Take a model $d$ shell with three electrons and no crystal field. They fill the lowest levels of a one-electron Hamiltonian with spin-orbit constant $\zeta$ and a spin splitting $\Delta$ along $z$. Spin-orbit coupling mixes some spin-down character into the mostly spin-up states, and the Fock exchange built from these states then contains a spin-flip term of its own. The part of this term with the same orbital form as spin-orbit coupling acts, within the spin-flip block, as an extra constant $\zeta_F$. Its strength is set by $\lambda$, the factor by which exchange multiplies a density of that orbital form.

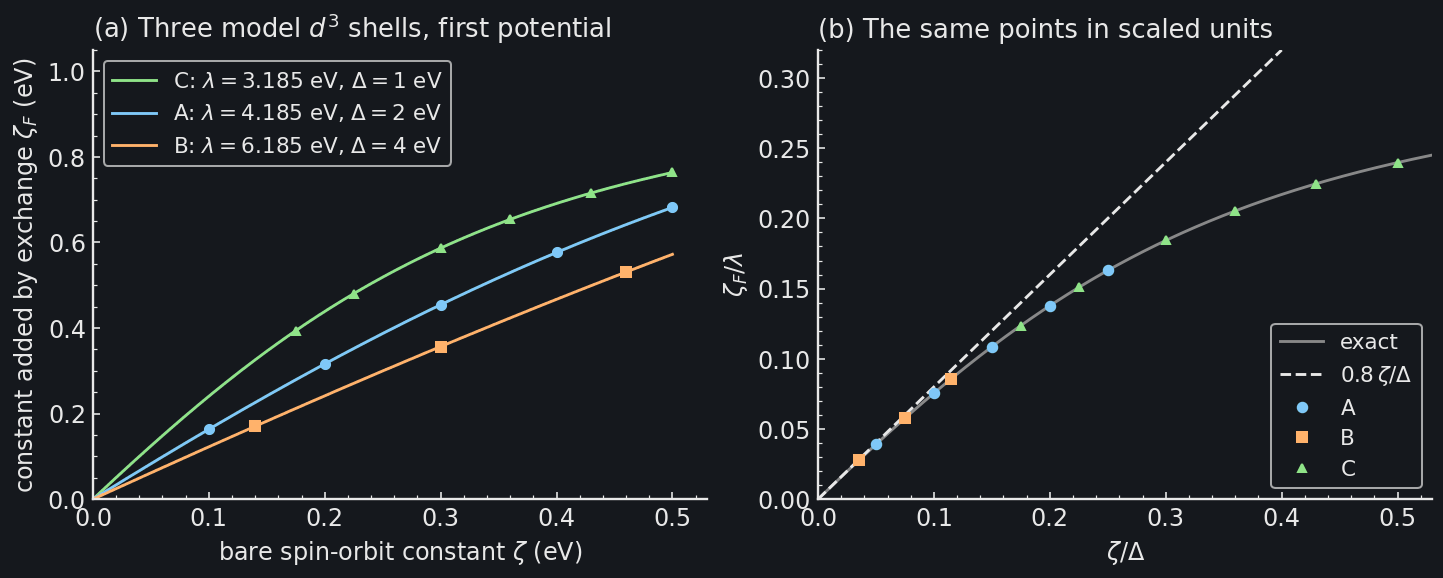

Follow the vertical line $\zeta=0.3$ eV in panel (a). It meets one marker on each curve, and their order from top to bottom is the reverse of the order in $\lambda$. In panel (b) the same three markers lie at $\zeta/\Delta=0.3$, $0.15$ and $0.075$, all on one grey curve:

$$\zeta_F=\lambda\,f(\zeta/\Delta).$$

Two properties make this exact. Multiplying the Hamiltonian by a number leaves its eigenstates unchanged, so the density can depend only on $\zeta/\Delta$. Exchange is linear in the density, so $\lambda$ enters only as a prefactor.

Near the origin $f$ follows the dashed line, which gives $\zeta_F\approx0.8\,\lambda\zeta/\Delta$. The grey curve then bends below it for two reasons. The spin-conserving part of spin-orbit coupling, on balance, widens the separation between the states being mixed, and the mixing of each pair is bounded.

Now use the curve for a shell that is not drawn, with $\lambda=5.185$ eV, $\Delta=1.5$ eV and $\zeta=0.45$ eV. The ratio is $0.3$, where panel (b) already has a green triangle. Multiply its height by the new $\lambda$: the result is just under 1 eV, about twice the bare constant. The dashed line would have given $0.24\times5.185=1.24$ eV, roughly 30% too much.

Next, double $\Delta$ to 3 eV and keep the rest. The ratio falls to $0.15$, so the height to use is that of the blue circle there. Comparing the two heights shows that $\zeta_F$ keeps almost three fifths of its value, where a linear law would leave half. The further out on the curve a shell starts, the less a larger splitting suppresses the exchange contribution.

The law holds for the first potential built from these states. If the potential is fed back and iterated, the interaction itself reshapes the states, and $\zeta/\Delta$ alone no longer fixes them. For shell A at $\zeta=0.2$ eV, iteration raises $\zeta_F$ from $0.316$ to $0.426$ eV. Adding a fourth electron also calls for a new $f$, because it fills one more mixed state, though the argument for the scaling of the first potential stays the same.